\section*{Recovering boson mass and sound speed from winding numbers}

\subsection*{The problem}

Take a model of a double-layer two-dimensional semiconductor channel. Electrons in one layer and holes in the other form bound pairs, the interlayer excitons. The model treats them as $N$ identical point bosons of mass $m$ in a square periodic box of side $L$, with forces that depend on their separations alone.

Path-integral calculations at two temperatures $T_1$ and $T_2$ have left a record of winding numbers, but the mass $m$ and the speed of sound $c$ have been lost from it. Both are to be recovered, with their errors. The box has $N=9800$ and $L=1400$ nm, so the density is $n=N/L^2=0.00500$ nm$^{-2}$. The following readings are made up for the exercise and rounded as data are.

\begin{center}
\begin{tabular}{ccc}
\hline
$T$ (K) & $\langle W^2\rangle$ & standard error $s$ \\
\hline
2.00 & 5.506 & 0.006 \\
4.00 & 2.666 & 0.004 \\
\hline
\end{tabular}
\end{center}

The errors are independent and include the rounding. $N$, $L$ and $T$ are settings without error.

\subsection*{From winding to superfluid fraction}

The partition function is a sum over paths in imaginary time that return to the initial positions up to a permutation of the bosons and shifts by whole box sides. The integer vector $\mathbf W$ is the sum of these shifts over all bosons, in units of $L$, and $W^2=\mathbf W\cdot\mathbf W$.

Now twist the boundary condition: the wave function gains a factor $e^{-i\theta_\alpha}$ when one boson is moved by $+L$ along axis $\alpha$. With this sign convention each path gains the factor $e^{i\boldsymbol\theta\cdot\mathbf W}$. Let $F$ be the free energy and $d$ the dimension. Reflection and exchange of the axes give $\langle\mathbf W\rangle=0$ and $\langle W_\alpha W_\gamma\rangle=\delta_{\alpha\gamma}\langle W^2\rangle/d$, hence
\begin{equation}
F(\boldsymbol\theta)-F(0)=-k_BT\ln\langle e^{i\boldsymbol\theta\cdot\mathbf W}\rangle
=\frac{k_BT\langle W^2\rangle}{2d}\,\theta^2+O(\theta^4).
\end{equation}

A twist $\theta$ spread evenly over the box corresponds to a flow speed $v=\hbar\theta/(mL)$. The superfluid fraction $f=\rho_s/\rho$ is defined by the cost of this flow, $F(\boldsymbol\theta)-F(0)=\tfrac12 fNmv^2$ to second order. Equating the two expressions gives the winding-number formula
\begin{equation}
f=\frac{mL^2k_BT\,\langle W^2\rangle}{d\,N\hbar^2}.
\end{equation}
For $d=2$ the stiffness $J=\hbar^2nf/m$ follows from the record without knowledge of $m$:
\begin{equation}
J=\tfrac12 k_BT\,\langle W^2\rangle .
\end{equation}

\subsection*{How the unknowns enter}

A second expression for $f$ brings in $m$ and $c$. A phase factor linear in the coordinates removes the twist from the boundary and shifts each momentum by $-\hbar\boldsymbol\theta/L$. With the total momentum $\mathbf P$ the Hamiltonian becomes
\begin{equation}
H(\boldsymbol\theta)=H-\frac{\hbar\,\boldsymbol\theta\cdot\mathbf P}{mL}+\frac{N\hbar^2\theta^2}{2mL^2}.
\end{equation}
The forces conserve $\mathbf P$, so $H$ and $\mathbf P$ commute. Expansion of $F$ to second order in $\theta$ yields, for $d=2$,
\begin{equation}
f=1-\frac{\langle P^2\rangle}{2Nmk_BT}.
\end{equation}

The model's premise for the thermal states is a gas of independent sound quanta with energy $\hbar ck$ and momentum $\hbar\mathbf k$. The occupation of a mode has variance $1/[4\sinh^2(x/2)]$, where $x=\hbar ck/(k_BT)$. With the sum over modes replaced by an integral,
\begin{equation}
\langle P^2\rangle=\frac{L^2(k_BT)^4}{2\pi\hbar^2c^4}\int_0^\infty\frac{x^3\,dx}{4\sinh^2(x/2)}
=\frac{3\zeta(3)L^2(k_BT)^4}{\pi\hbar^2c^4},
\end{equation}
because the integral equals $6\zeta(3)$, with $\zeta$ the Riemann zeta function. Write $\varepsilon=mc^2$ and $J_0=\hbar^2n/m$. Then
\begin{equation}
J(T)=J_0-b\,(k_BT)^3,\qquad b=\frac{3\zeta(3)}{2\pi\varepsilon^2}.
\end{equation}
The stiffness is a straight line in $T^3$. Its intercept fixes $m$ and its slope fixes $\varepsilon$.

\subsection*{Solving for the parameters}

Let $t_i=k_BT_i$, $D=J_1-J_2$ and $r=t_1^3/(t_2^3-t_1^3)$. Two points determine the line:
\begin{equation}
J_0=(1+r)J_1-rJ_2,\qquad b=\frac{D}{t_2^3-t_1^3}.
\end{equation}
The parameters follow as
\begin{equation}
m=\frac{\hbar^2n}{J_0},\qquad
\varepsilon=\sqrt{\frac{3\zeta(3)\,(t_2^3-t_1^3)}{2\pi D}},\qquad
c=\sqrt{\frac{\varepsilon}{m}} .
\end{equation}
The readings give $J_1=0.4745$ meV and $J_2=0.4595$ meV, hence $J_0=0.4766$ meV.

\subsection*{Carrying the errors through}

The standard error of each stiffness is $\sigma_i=t_is_i/2$, here 0.0005 meV and 0.0007 meV. To first order in the errors,
\begin{equation}
\frac{\sigma_m}{m}=\frac{\sqrt{(1+r)^2\sigma_1^2+r^2\sigma_2^2}}{J_0},\qquad
\frac{\sigma_\varepsilon}{\varepsilon}=\frac{\sqrt{\sigma_1^2+\sigma_2^2}}{2D}.
\end{equation}
The second denominator holds the small difference $D$, so $\varepsilon$ has the larger relative error.

The line through the two readings tilts when they move in opposite directions by one standard error each, and its slope changes by a much larger fraction than its intercept $J_0$. The figure shows the stiffness $J$ against $T^3$ for the recorded and the shifted readings, with $N=9800$ and $L=1400$ nm held fixed.

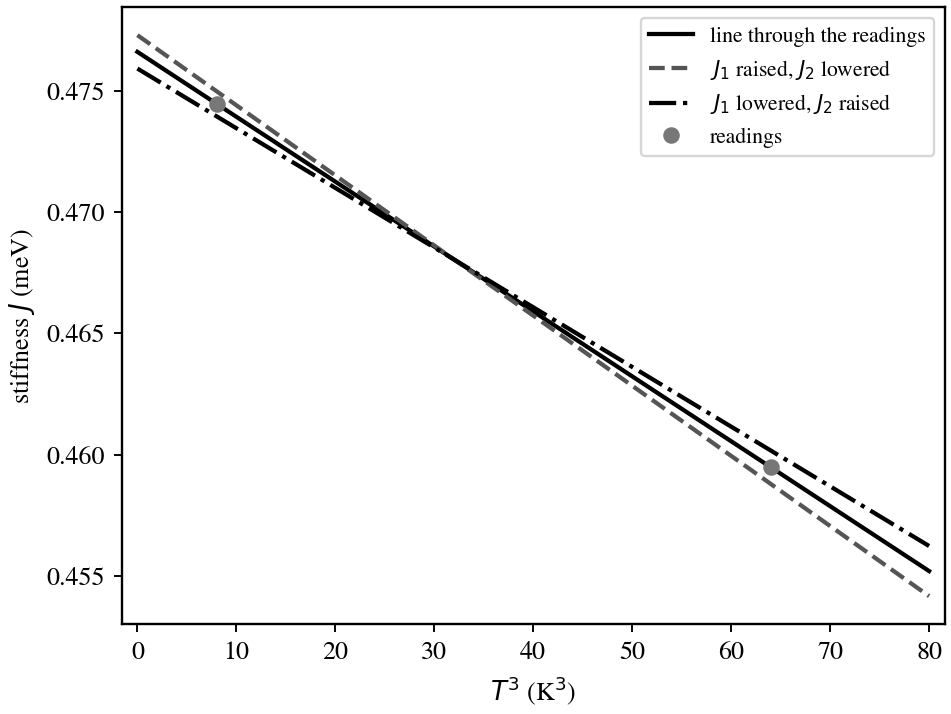

The errors of $m$ and $\varepsilon$ are correlated, since both come from the same two readings. For $c$ one therefore returns to the readings. As $c^2$ is proportional to $J_0/\sqrt D$,
\begin{equation}
\frac{\sigma_c^2}{c^2}=\left(\frac{1+r}{2J_0}-\frac1{4D}\right)^2\sigma_1^2
+\left(\frac1{4D}-\frac r{2J_0}\right)^2\sigma_2^2 .
\end{equation}
The superfluid fraction at $T_2$ is $f_2=J_2/J_0$, and the same procedure gives
\begin{equation}
\sigma_{f_2}=\frac1{J_0}\sqrt{(1+r)^2f_2^2\sigma_1^2+(1+rf_2)^2\sigma_2^2}.
\end{equation}

\begin{center}
\begin{tabular}{lcc}
\hline
Inferred quantity & value & standard error \\
\hline
$m/m_e$ & 0.7994 & 0.0010 \\
$\varepsilon=mc^2$ (meV) & 1.17 & 0.03 \\
$c$ (km/s) & 16.1 & 0.2 \\
$f_2$ & 0.9640 & 0.0020 \\
\hline
\end{tabular}
\end{center}

Here $m_e$ is the free-electron mass. These are parameters of the model.

\subsection*{The Nelson--Kosterlitz jump}

The recovered $J_0$ also limits the transition temperature at the same density. Describe the superfluid at large scales by a smooth phase with renormalized stiffness $\Lambda$. On the periodic square this phase may wind by $2\pi\mathbf q$, with $\mathbf q$ an integer vector, so
\begin{equation}
Z(\boldsymbol\theta)\propto\sum_{\mathbf q}\exp\left(-\frac{\kappa}{2}\,|\boldsymbol\theta+2\pi\mathbf q|^2\right),\qquad \kappa=\frac{\Lambda}{k_BT}.
\end{equation}
Since $\langle W_x^2\rangle=-\partial^2\ln Z/\partial\theta_x^2$ at $\boldsymbol\theta=0$,
\begin{equation}
\langle W^2\rangle=2\kappa\left(1-4\pi^2\kappa\langle q_x^2\rangle\right).
\end{equation}
The Nelson--Kosterlitz theorem sets $\kappa=2/\pi$ at the transition as $L\to\infty$. There
\begin{equation}
\langle W^2\rangle_*=\frac4\pi\left(1-8\pi\langle q_x^2\rangle\right),\qquad
\langle q_x^2\rangle=\frac{\sum_q q^2e^{-4\pi q^2}}{\sum_q e^{-4\pi q^2}} .
\end{equation}
This is 1.27302, while $4/\pi=1.27324$; the difference comes from the sectors with $\mathbf q\ne0$. Both readings lie above the jump value. At the readings, with $\kappa=\langle W^2\rangle/2$, the leading sectors $q_x=\pm1$ change $\langle W^2\rangle$ by the fraction $8\pi^2\kappa e^{-2\pi^2\kappa}$, which is 5 × 10⁻²² at $T_1$ and 4 × 10⁻¹⁰ at $T_2$. The sound-quantum model leaves these sectors out.

Because $\langle P^2\rangle\ge0$, the fraction $f$ cannot exceed 1, and $J\le J_0$. Inserting $J=\tfrac12k_BT\langle W^2\rangle_*$ at the transition temperature $T_*$ gives
\begin{equation}
k_BT_*\le\frac{2J_0}{\langle W^2\rangle_*}.
\end{equation}
For the recovered parameters the upper bound on $T_*$ is 8.69 K, with a standard error of 0.01 K. Its relative error equals that of $m$, because both depend on the readings through $J_0$ alone.